How does the Bethe potential lead to a critical voltage, and how does that voltage give an X-ray form factor?

In two-beam theory the coupling between the direct beam and a reflection is a Fourier coefficient of the crystal potential multiplied by the relativistic factor γ. A nonzero coefficient cannot be made to vanish that way. How, then, can a second-order reflection such as 222 of nickel be suppressed at one particular accelerating voltage? I would like to see where the "effective potential" comes from, how the formula for the critical voltage follows, and why the outcome is a value of f_x(111) when the reflection being watched is 222.

Answer

In the three-beam model, which keeps the beams 0, g and 2g, the reflection 2g is fed by two routes: directly, through the Fourier coefficient of 2g, and in two steps, through the coefficient of g used twice. In lowest order the first route grows as γ, the second grows as γ², and they enter with opposite signs. The voltage at which they cancel therefore ties the two coefficients together. Here is the derivation.

1. Premises and conventions

A plane wave is written exp(2πi k·r), so wave vectors carry no factor 2π and a reciprocal-lattice vector g has length 1/d, with d the plane spacing. The letters g, G and h denote reciprocal-lattice vectors, g² means |g|², and Planck's constant is written 2πħ. Units are SI. The electron has charge −e and rest mass m₀, and it has been accelerated through a voltage V.

P1. The crystal is a perfect plate with its normal along z. Its electrostatic potential φ(r), averaged over the thermal motion, is periodic and real, so there is no absorption.

P2. Spin is ignored. The electron obeys the stationary Klein–Gordon equation, with the term quadratic in φ dropped.

P3. The Fourier components retained have their vectors h in the plane of the plate. This is the symmetric Laue geometry.

P4. The wave in the crystal is made of Bloch waves that propagate forward, with real k_z > 0. Waves reflected at the surfaces are dropped.

Two further premises are added when we specialise to a row of reflections.

2. The wave equation as an eigenvalue problem

The total energy of the electron is E = m₀c² + eV = γm₀c², where

γ = 1 + eV/(m₀c²).   (1)

Its potential energy is −eφ, so the Klein–Gordon equation reads

(E + eφ)²ψ = (−ħ²c²∇² + m₀²c⁴)ψ.

Expand the square, drop e²φ² by P2, and divide by ħ²c². The result is

∇²ψ + 4π²[K₀² + γu(r)]ψ = 0,   (2)

with

K₀² = (γ² − 1)(m₀c/2πħ)²,   u(r) = m₀eφ(r)/(2π²ħ²).

Write u(r) = Σ_h u_h exp(2πi h·r). The u_h are the rest-mass potentials. They have the dimension of an inverse length squared and do not depend on V. The coefficients that the electron feels are

U_h = γu_h,   (3)

and U_(−h) is the complex conjugate of U_h because φ is real. Absorb the mean potential by defining K² = K₀² + U₀.

By Bloch's theorem the solutions can be taken in the form ψ = Σ_h C_h exp[2πi(k + h)·r]. Insert this in (2) and set the coefficient of each plane wave to zero:

(K² − |k + h|²)C_h + Σ_(h′≠h) U_(h−h′) C_h′ = 0.

Matching to the incident wave along the entrance surface fixes the tangential part k_t of k, and leaves k_z to be found. By P3, |k + h|² = k_z² + |k_t + h|². Define the excitation error s_h and the eigenvalue μ by

2Ks_h = k_t² − |k_t + h|²,   μ = k_z² − (K² − k_t²).   (4)

With this sign, s_h is positive when h lies inside the Ewald sphere, and s_h = 0 is the Bragg condition for h. Also s₀ = 0. Since K² − |k + h|² = 2Ks_h − μ, the equations become

μC_h = 2Ks_h C_h + Σ_(h′≠h) U_(h−h′) C_h′.   (5)

This is a Hermitian eigenvalue problem. Each eigenvalue μ_j gives one Bloch wave, with normal wave number k_j = √(K² − k_t² + μ_j). For two of them,

k_i − k_j = (μ_i − μ_j)/(k_i + k_j).   (6)

Two branches of the dispersion surface therefore touch where two eigenvalues of (5) coincide. I will call a difference of eigenvalues a gap.

3. Eliminating the weak beams

Let the beams 0 and G be strong, with G at or near its Bragg condition. Call every other beam h weak, meaning that |2Ks_h| is large compared with the couplings U and with |2Ks_G|. For a weak beam, (5) reads

(μ − 2Ks_h)C_h = U_h C₀ + U_(h−G) C_G + (terms in the other weak beams).

Bethe's approximation consists of two steps:

B1. Drop the coupling of weak beams to one another.

B2. Drop μ beside 2Ks_h.

The weak amplitudes then follow the strong ones:

C_h = −[U_h C₀ + U_(h−G) C_G]/(2Ks_h).   (7)

The two strong-beam equations from (5) are

μC₀ = U_(−G) C_G + Σ′ U_(−h) C_h,

μC_G = 2Ks_G C_G + U_G C₀ + Σ′ U_(G−h) C_h,

where Σ′ runs over all h other than 0 and G. Insert (7) and collect the terms in C₀ and C_G:

μC₀ = D₀C₀ + U_G(eff)* C_G,

μC_G = U_G(eff) C₀ + (2Ks_G + D_G)C_G.

The star denotes the complex conjugate. These are two-beam equations with the diagonal shifts

D₀ = −Σ′ |U_h|²/(2Ks_h),   D_G = −Σ′ |U_(G−h)|²/(2Ks_h),

and with the coupling

U_G(eff) = U_G − Σ′ U_h U_(G−h)/(2Ks_h).   (8)

This is the Bethe effective potential. Each term of the sum describes a transfer from 0 to h followed by a transfer from h to G.

To see what B1 and B2 discard, scale all the couplings and 2Ks_G by a small factor t, keeping the weak-beam excitation errors fixed. The two eigenvalues of interest are then of order t, and so are the weak amplitudes. The terms dropped would change C_h at order t², and C_h enters the strong-beam equations multiplied by one more coupling. Those equations are thus correct through second order in the potential.

The two eigenvalues of the reduced problem differ by

√[(2Ks_G + D_G − D₀)² + 4|U_G(eff)|²].

At the shifted Bragg condition, 2Ks_G = D₀ − D_G, this gap is 2|U_G(eff)|. It closes if the sum in (8) cancels U_G.

4. A systematic row at the second-order Bragg condition

Take the row of reflections ng, with n an integer, in a centrosymmetric crystal with the origin at a centre of symmetry. The coefficients are then real and even in n. Write U_n = γu_n for the coefficient of ±ng, so that U₁ means U_g and U₂ means U_2g.

From (4), 2Ks_ng = −2n k_t·g − n²g². The Bragg condition for 2g is therefore k_t·g = −g², and at that orientation

2Ks_ng = n(2 − n)g².   (9)

In particular 2Ks_g = +g². This denominator is fixed by the lattice and does not change with the voltage.

Now put G = 2g in (8). The replacement n → 2 − n leaves (9) unchanged and exchanges the two factors in each term. It follows that D₀ = D_2g, so the Bragg condition is not shifted, and that the terms with n ≤ −1 equal those with n ≥ 3. Hence

U_2g(eff) = U₂ − U₁²/g² + (2/g²) Σ_(n≥3) U_n U_(n−2)/[n(n − 2)].   (10)

The two remaining premises are these.

P5. The beams 0, g and 2g are kept and all others are deleted. The last sum in (10), which this removes, is of the same order in the potential as U₁²/g², so P5 is an independent premise that defines the three-beam model.

P6. The rest-mass potentials satisfy u₁ > u₂ > 0.

With P5 and (3), equation (10) becomes

U_2g(eff) = γu₂ − γ²u₁²/g².

These are the two routes, with their different powers of γ. They cancel at

γ_B = g²u₂/u₁².   (11)

This estimate rests on B2. The three-beam problem can be solved without that step, as follows.

5. The three-beam gap and the critical voltage

For the vector (C₀, C_g, C_2g), equations (5) and (9) give

μC₀ = U₁C_g + U₂C_2g,

μC_g = U₁C₀ + g²C_g + U₁C_2g,

μC_2g = U₂C₀ + U₁C_g.   (12)

The system is unchanged when C₀ and C_2g are exchanged, so its eigenvectors can be chosen antisymmetric or symmetric under the exchange.

The antisymmetric vector is (1, 0, −1)/√2. It satisfies the middle equation identically, and the other two give

μ_a = −U₂.

A symmetric vector has the form (S/√2, C_g, S/√2). For it, (12) reduces to

μS = U₂S + √2 U₁C_g,

μC_g = √2 U₁S + g²C_g.   (13)

The characteristic polynomial of this pair is

p(μ) = (μ − U₂)(μ − g²) − 2U₁²,

with the roots

μ_± = (g² + U₂)/2 ± √[(g² − U₂)²/4 + 2U₁²].

Because p(g²) = −2U₁² is negative, g² lies between the roots. So μ₊ > g², while μ₋ and μ_a both lie below g². The upper branch cannot meet either of the others, and the gap that can close is

Δ = μ₋ − μ_a.

To find it, evaluate p at μ_a in two ways. The factored form gives p(μ_a) = (μ₊ − μ_a)(μ₋ − μ_a). Direct substitution gives p(−U₂) = 2U₂(g² + U₂) − 2U₁². Equating the two,

Δ = 2[U₂(g² + U₂) − U₁²]/(μ₊ + U₂).   (14)

The denominator is positive, so the vanishing of the gap is equivalent to

U₁² = U₂(g² + U₂).   (15)

Now insert U_n = γu_n. Equation (15) becomes γ²u₁² = γg²u₂ + γ²u₂². Divide by γ and solve:

γ_c = g²u₂/(u₁² − u₂²),   eV_c = m₀c²(γ_c − 1).   (16)

The second equation is (1), and V_c is the critical voltage. In terms of γ_c, the gap (14) is

Δ = 2γ(u₁² − u₂²)(γ_c − γ)/(μ₊ + γu₂).   (17)

By P6, Δ is positive below the critical voltage and negative above it. The symmetric and antisymmetric Bloch waves exchange their order there. They can cross because (12) contains no coupling between the two symmetry classes.

A positive critical voltage requires γ_c > 1, that is, u₁² − u₂² < g²u₂. If this inequality fails, Δ is negative at every accelerating voltage and there is no crossing to observe.

The link with the Bethe potential is seen by solving the middle equation of (12) with μ retained:

C_g = −U₁(C₀ + C_2g)/(g² − μ).

Inserted in the other two equations, this couples the beams 0 and 2g through

U₂ − U₁²/(g² − μ).

Setting μ = 0, which is step B2, gives the Bethe potential. Setting μ = −U₂, the eigenvalue at the crossing, gives a coupling whose zero is (15). From (11) and (16),

γ_c/γ_B = u₁²/(u₁² − u₂²) = 1 + γ_c u₂/g².   (18)

The last term is the ratio |μ|/(2Ks_g) at the crossing, the very quantity that B2 sets to zero.

6. What happens to the diffracted intensity

Choose the eigenvectors of (12) real and orthonormal. At the entrance surface, z = 0, the direct beam has amplitude 1 and the others have amplitude 0. By P4 and orthonormality, Bloch wave j is excited with an amplitude equal to its own component C₀(j). The amplitude of the beam 2g at depth z is then

ψ_2g = Σ_j C₀(j) C_2g(j) e_j,   e_j = exp(2πi k_j z).

The product C₀C_2g is −1/2 for the antisymmetric wave and S²/2 for a symmetric one. Let w be the value of S² for the upper wave. The normalised eigenvectors of (13) form an orthogonal matrix, so the lower wave has S² = 1 − w. Therefore

ψ_2g = ½[(1 − w)e₋ + w e₊ − e_a].   (19)

The first diagonal element of (13) is the average of its eigenvalues with these weights, U₂ = wμ₊ + (1 − w)μ₋, which gives

w = (U₂ − μ₋)/(μ₊ − μ₋).

Away from the critical voltage, e₋ and e_a are in antiphase at the depth z = 1/(2|k₋ − k_a|). There the triangle inequality applied to (19) gives |ψ_2g| ≥ ½(2 − w − w) = 1 − w. By (6), this depth grows without bound as Δ goes to zero.

At the critical voltage e₋ = e_a at every depth, and (19) collapses to ψ_2g = (w/2)(e₊ − e_a). The roots of p add up to g² + U₂, and μ₋ = −U₂, so μ₊ = g² + 2U₂. The intensity, as a fraction of the incident intensity, is

|ψ_2g|² = w_c² sin²[π(k₊ − k_a)z],   w_c = 2U₂/(g² + 3U₂),   (20)

with U₂ = γ_c u₂. The beat between the two crossing waves has disappeared. What remains comes from the third Bloch wave and does not exceed w_c² at any thickness. This is the sense in which the reflection is suppressed.

7. From the critical voltage to the X-ray form factor

Let each atom consist of a point nucleus of charge Ze and a centrosymmetric electron cloud that moves rigidly with it. The X-ray form factor f_x(G) is the Fourier transform of the electron number density of this cloud, so the charge density of the atom has the transform e[Z − f_x(G)]. Under the Fourier transform ∇² becomes −4π²G², and Poisson's equation gives the transform of the atomic potential as

e[Z − f_x(G)]/(4π²ε₀G²).

This is the Mott–Bethe relation.

For harmonic vibrations the displacement ξ of an atom along G has a Gaussian distribution. Averaging the phase factor exp(−2πi|G|ξ) over it gives

exp(−2π²G²⟨ξ²⟩) = exp(−BG²/4),   B = 8π²⟨ξ²⟩.

In the Debye model a mode of frequency ω contributes (ħ/2Mω) coth(ħω/2k_BT) to ⟨ξ²⟩, where M is the atomic mass and T the temperature. The modes have the normalised distribution 3ω²/ω_D³ up to ω_D = k_BΘ/ħ, with Θ the Debye temperature. Putting y = ω/ω_D,

B = [12π²ħ²/(Mk_BΘ)] ∫₀¹ y coth(Θy/2T) dy.   (21)

Now take a face-centred cubic crystal of lattice parameter a, with the origin on an atom and g the 111 vector, so that g² = 3/a². The cubic cell has volume a³ and holds four atoms, which scatter in phase for every reflection of this row. Multiply the atomic transform by 4/a³, by the thermal factor, and by the factor m₀e/(2π²ħ²) that turns φ into u. With the Bohr radius a₀ = 4πε₀ħ²/(m₀e²), the result is

u_G = 2[Z − f_x(G)] exp(−BG²/4)/(π³a₀a³G²).

Writing f₁ = f_x(111) and f₂ = f_x(222),

u₁ = 2(Z − f₁) exp(−Bg²/4)/(π³a₀a³g²),

u₂ = (Z − f₂) exp(−Bg²)/(2π³a₀a³g²).   (22)

A reading of V_c fixes γ_c, and (16) is then one relation between u₁ and u₂. If f₂ and B are supplied, it can be solved for u₁, with the positive root chosen by P6:

u₁ = √(u₂² + g²u₂/γ_c),

f₁ = Z − (π³a₀a³g²/2) exp(Bg²/4) u₁.   (23)

That is how watching 222 yields the form factor of 111.

To see how changes in the inputs propagate, put ρ = u₂/u₁. Differentiate u₁² = u₂² + g²u₂/γ_c at fixed g, and use g²u₂/γ_c = u₁² − u₂² to simplify:

δu₁/u₁ = ½(1 + ρ²) δu₂/u₂ − ½(1 − ρ²) δγ_c/γ_c.

From (22) and (1), the three relative changes are

δu₁/u₁ = −δf₁/(Z − f₁) − g²δB/4,

δu₂/u₂ = −δf₂/(Z − f₂) − g²δB,

δγ_c/γ_c = eδV_c/(m₀c² + eV_c).

Substituting them gives, to first order,

δf₁/(Z − f₁) = ½(1 − ρ²) eδV_c/(m₀c² + eV_c) + ½(1 + ρ²) δf₂/(Z − f₂) + ¼(1 + 2ρ²) g²δB.   (24)

8. Numerical illustration: the 222 reflection of a model nickel crystal

Take a face-centred cubic crystal with Z = 28 and M = 58.69 amu at T = 300 K. For the Debye temperature use the compiled value for nickel, Θ = 450 K (listed by Wikipedia). The assumed parameters of the model are the lattice parameter a = 3.5 Å, the form factor f₂ = 13.5, and a trial value f₁ = 20.5 that is to be refined. The results below belong to this three-beam model with these assumed parameters.

The lattice gives g² = 0.2449 Å⁻², and (21) gives B = 0.308 Å². From (22),

u₁ = 0.08544 Å⁻² (trial value),   u₂ = 0.03903 Å⁻²,

which satisfy P6. Equation (16) then predicts

γ_c = 1.654,   V_c = 334 kV.

The Bethe estimate (11) for the same potentials is γ_B = 1.309, or 158 kV. The two values of γ differ by the factor 1.26 of (18), so the refinement is done with the three-beam condition.

Suppose the gap is found to close at V_c = 300 kV, a made-up reading. Then γ_c = 1.587, and (23) gives

u₁ = 0.08686 Å⁻²,   f_x(111) = 20.38.

The reading lies below the prediction, so the two-step route is stronger than the trial value made it. The refined u₁ is larger, and the form factor is lower than the trial value by 0.12 electron per atom.

With the refined potentials, (17) gives Δ = 0.00821 Å⁻² at 200 kV and Δ = −0.00908 Å⁻² at 400 kV, on either side of the crossing. At the crossing itself w_c = 0.288, so by (20) the 222 beam carries at most 8.3 % of the incident intensity, whatever the thickness.

The change of sign of the gap (17) at the critical voltage is seen in the plot of Δ against V, drawn for the trial and the refined u₁ with u₂ and g held fixed. Lowering f_x(111) from 20.5 to 20.38 moves the zero from 334 kV to the reading of 300 kV. The Bethe estimate of the signed gap, 2(γu₂ − γ²u₁²/g²) with the trial u₁, vanishes already at 158 kV, so step B2 displaces the zero much further than the refinement does.

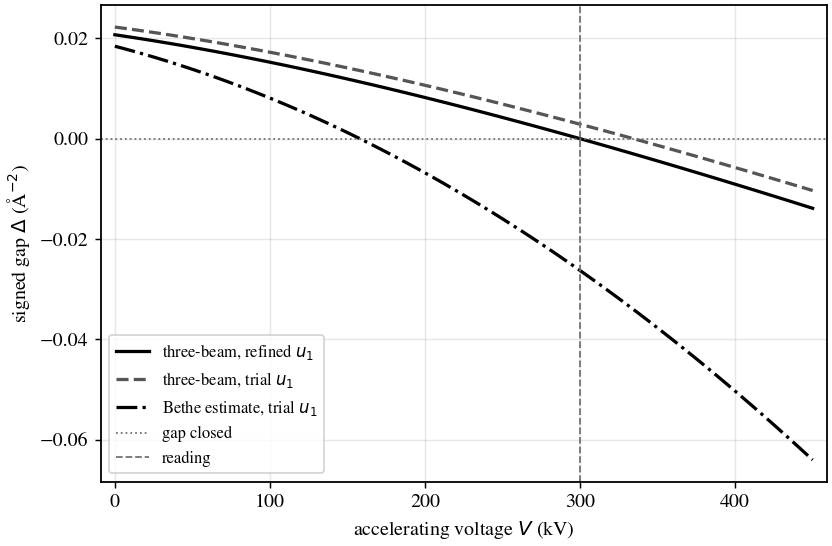

Finally, (24) gives the dependence of the refined value on its inputs. Raising f₂ by 0.1 raises f_x(111) by 0.032, and raising B by 0.03 Å² raises it by 0.020. Raising the voltage reading by 3 kV, or 1.0 %, raises f_x(111) by 0.011, which is 0.055 % of its value.